# Trap-limited diffusion of hydrogen with saturable traps: margin comments

**The statement.** Mobile hydrogen of density $c$, in local equilibrium with traps of uniform density $N_t$, leaves a density $n$ trapped. Its effective diffusivity is $D_{\rm eff}$:

$$n=\frac{N_tKc}{1+Kc},\qquad D_{\rm eff}=\frac{D}{1+KN_t/(1+Kc)^2}.$$

**Conventions.** Densities count atoms per crystal volume, $C=c+n$ is the total, and $K$ is a constant with the dimension of volume. Each trap holds at most one atom, and trapped atoms do not move. The mobile atoms have constant diffusivity $D$. The flux $J$ runs along $x$, and $D_{\rm eff}$ is defined by $J=-D_{\rm eff}\,\partial C/\partial x$. Comments 1 to 5 assume no macroscopic electric field.

## 1. On "local equilibrium"

**Problem.** Traps capture at the rate $kc(N_t-n)$ and release at the rate $\nu n$, both per volume. Find $n$ and identify $K$.

**Solution.** Equal rates give $kcN_t=(\nu+kc)n$. Division by $\nu$ gives the stated $n$, with

$$K=\frac{k}{\nu},\qquad N_t-n=\frac{N_t}{1+Kc}.$$

The factor $1/(1+Kc)$ is therefore the fraction of traps that are empty.

## 2. On the square

**Problem.** Derive $D_{\rm eff}$. Then find the diffusivity $D^*$ of a few labelled hydrogen atoms in a crystal where $c$ and $n$ are uniform. Why does one formula contain a square and the other not?

**Solution.** Mobile atoms alone carry the flux, so $J=-D\,\partial c/\partial x$. Local equilibrium makes $C$ a function of $c$, with slope

$$S(c)=\frac{dC}{dc}=1+\frac{KN_t}{(1+Kc)^2}.$$

Hence $\partial c/\partial x=S^{-1}\,\partial C/\partial x$ and $D_{\rm eff}=D/S$.

Labelled atoms behave like the others, so they divide between mobile and trapped states in the ratio $c:n$. Their mobile share is $c/C$, and

$$D^*=D\,\frac{c}{C}=\frac{D}{1+KN_t/(1+Kc)}.$$

A gradient of total hydrogen probes the slope $dC/dc$; a gradient of labels probes the ratio $C/c$. Differentiating the occupancy produces the second factor $1/(1+Kc)$. For $c>0$ it follows that $D^*<D_{\rm eff}$.

## 3. On the place of $D_{\rm eff}$ in the diffusion equation

**Problem.** Write the evolution equations for $C$ and for $c$. What error arises if $c$ is put into the equation meant for $C$?

**Solution.** Conservation of all hydrogen reads $\partial C/\partial t=-\partial J/\partial x$, so

$$\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\!\left(D_{\rm eff}\frac{\partial C}{\partial x}\right).$$

With $\partial C/\partial t=S\,\partial c/\partial t$ and $J=-D\,\partial c/\partial x$, the same law becomes

$$\frac{\partial c}{\partial t}=D_{\rm eff}(c)\,\frac{\partial^2c}{\partial x^2}.$$

Here $D_{\rm eff}$ stands outside the derivative. Moving it inside would add the spurious term

$$\frac{dD_{\rm eff}}{dc}\left(\frac{\partial c}{\partial x}\right)^2=\frac{2DK^2N_t}{(1+Kc)^3S^2}\left(\frac{\partial c}{\partial x}\right)^2,$$

which is positive wherever $c$ has a gradient.

## 4. On the variable $c$

**Problem.** Suppose the total $C$ is known and $c$ is not. Express $D_{\rm eff}$ through $C$, and evaluate it at $C=N_t$.

**Solution.** Multiplying $C-c=N_tKc/(1+Kc)$ by $1+Kc$ gives

$$Kc^2+(1+KN_t-KC)\,c-C=0.$$

The product of the roots is negative, so one root is positive. With $g=K(C-N_t)-1$ it is

$$c=\frac{g+\sqrt{g^2+4KC}}{2K}.$$

Since $D_{\rm eff}=D\,dc/dC$, differentiation yields

$$\frac{D_{\rm eff}}{D}=\frac12\left[1+\frac{g+2}{\sqrt{g^2+4KC}}\right].$$

At $C=N_t$ we have $g=-1$, hence

$$\frac{D_{\rm eff}}{D}=\frac12\left[1+\frac{1}{\sqrt{1+4KN_t}}\right]>\frac12.$$

However strong the trapping, one hydrogen atom per trap brings $D_{\rm eff}$ above $D/2$. In the dilute limit $C\to0$ the ratio is $1/(1+KN_t)$, which tends to zero as $K$ grows.

## 5. On how fast the traps must respond

**Problem.** A uniform state carries a small ripple of wavenumber $\kappa$. Keep the finite rates of comment 1 and bound the error that local equilibrium makes in the ripple's slow decay rate.

**Solution.** Linearise with $a=k(N_t-n)$, $b=\nu+kc$ and $w=D\kappa^2$:

$$\frac{d}{dt}\begin{pmatrix}\delta c\\ \delta n\end{pmatrix}=-\begin{pmatrix}w+a&-b\\-a&b\end{pmatrix}\begin{pmatrix}\delta c\\ \delta n\end{pmatrix}.$$

The decay rates solve $\lambda^2-(w+a+b)\lambda+wb=0$. At $\lambda=a+b$ the left side equals $-wa<0$, so $a+b$ lies between the two roots. The faster root is thus above $a+b$ and below the sum of the roots, $w+a+b$. The slower root is $wb$ divided by the faster one. Comment 1 gives $a/b=KN_t/(1+Kc)^2$, so $b/(a+b)=1/S$ and

$$\frac{D_{\rm eff}\kappa^2}{1+s}<\lambda_{\rm slow}<D_{\rm eff}\kappa^2,\qquad s=\frac{D\kappa^2}{a+b}.$$

Local equilibrium is the condition $s\ll1$. For a bound that holds at every filling, write

$$a+b=k\left[\frac{N_t}{1+Kc}+\frac{1+Kc}{K}\right]\ge2k\sqrt{N_t/K},$$

because the bracket minus $2\sqrt{N_t/K}$ is a perfect square.

## 6. On the charge of the hydrogen

**Problem.** Let the mobile species be H$^+$ and the traps Mg$^-$, which form neutral pairs. Fully ionised donors of uniform density $N_D>N_t$ supply electrons. Assume local neutrality, no holes, and nondegenerate electrons with a flat quasi-Fermi level. Find the coefficient $D_{\rm q}$ in $J=-D_{\rm q}\,\partial C/\partial x$.

**Solution.** Neutrality, $n_e+(N_t-n)=N_D+c$, gives $n_e=N_D-N_t+C$. Let $\psi$ be the electrostatic potential times $e/k_BT$, with $e>0$. Flat quasi-Fermi level means $n_e\propto e^{\psi}$, so $\partial\psi/\partial x=n_e^{-1}\,\partial C/\partial x$. With the Einstein relation,

$$J=-D\left(\frac{\partial c}{\partial x}+c\,\frac{\partial\psi}{\partial x}\right),\qquad D_{\rm q}=D\left[\frac1S+\frac{c}{n_e}\right].$$

The field adds $Dc/n_e$ to $D_{\rm eff}$. The field-free result needs $cS\ll n_e$.

## 7. Hydrogen at Mg acceptors in β-Ga₂O₃

**Problem.** A model layer of β-Ga₂O₃ at 700 K holds 10¹⁸ cm⁻³ Mg and 2 × 10¹⁸ cm⁻³ donors, under the premises of comment 6. The trapping constant is assumed to be $K=$ 10⁻¹⁶ cm³. Evaluate the diffusivities at three hydrogen loads. Then test local equilibrium for a field-free ripple of wavelength 1000 nm.

**Solution.** Here $KN_t=$ 100, and the dilute limit is $D_{\rm eff}/D=$ 0.00990. Comment 4 supplies $c$; comments 2 and 6 supply the ratios.

| $C/N_t$ | $c$ (cm⁻³) | $D^*/D$ | $D_{\rm eff}/D$ | $D_{\rm q}/D$ |
|---|---|---|---|---|
| 0.1 | 1.10 × 10¹⁵ | 0.0110 | 0.0122 | 0.0132 |
| 1 | 9.51 × 10¹⁶ | 0.0951 | 0.525 | 0.573 |
| 2 | 1.01 × 10¹⁸ | 0.505 | 0.990 | 1.33 |

As the traps fill, a larger share $c/C=D^*/D$ of the hydrogen is mobile. At the highest load the field raises the coefficient above $D$ itself.

Around $C=N_t$ both $D_{\rm eff}$ and $D_{\rm q}$ rise steeply, while $D^*$ climbs more gradually; beyond it $D_{\rm eff}$ levels off towards $D$ and $D_{\rm q}$ passes it. The curves show the three ratios of the table against $C/N_t$, with $N_t=$ 10¹⁸ cm⁻³, $N_D=$ 2 × 10¹⁸ cm⁻³ and $K=$ 10⁻¹⁶ cm³ held fixed.

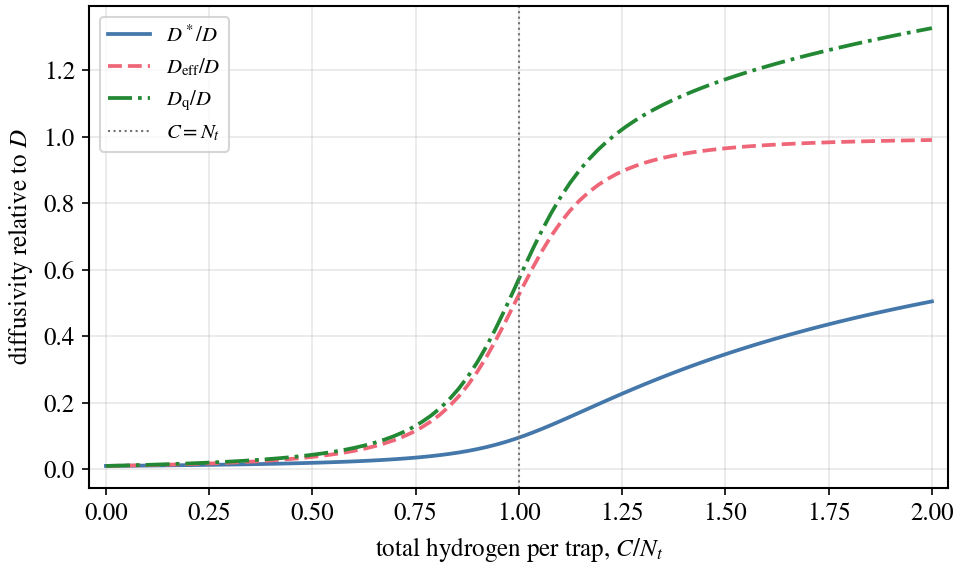

For the response test, let each Mg$^-$ capture H$^+$ through an unscreened Coulomb attraction, with potential energy $-k_BT\,r_c/r$ and

$$r_c=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r k_BT}.$$

Take $\varepsilon_r=$ 10.2, the compiled room-temperature value along $a^*$ (Gopalan 2020). The model assumes that it holds as a scalar at 700 K, which gives $r_c=$ 2.34 nm. In steady flow the inward current $I$ obeys

$$\frac{d}{dr}\left(c\,e^{-r_c/r}\right)=\frac{I}{4\pi D}\,\frac{e^{-r_c/r}}{r^2}.$$

Integrate from a capture radius taken to zero out to infinity. The right-hand integral is $1/r_c$, so $k=I/c(\infty)=4\pi Dr_c$. Comment 5 then gives, with $D$ cancelled,

$$s\le\frac{\kappa^2}{8\pi r_c\sqrt{N_t/K}}=\;0.00671.$$

In this model, local equilibrium therefore changes the field-free slow decay rate by less than one percent at every hydrogen load.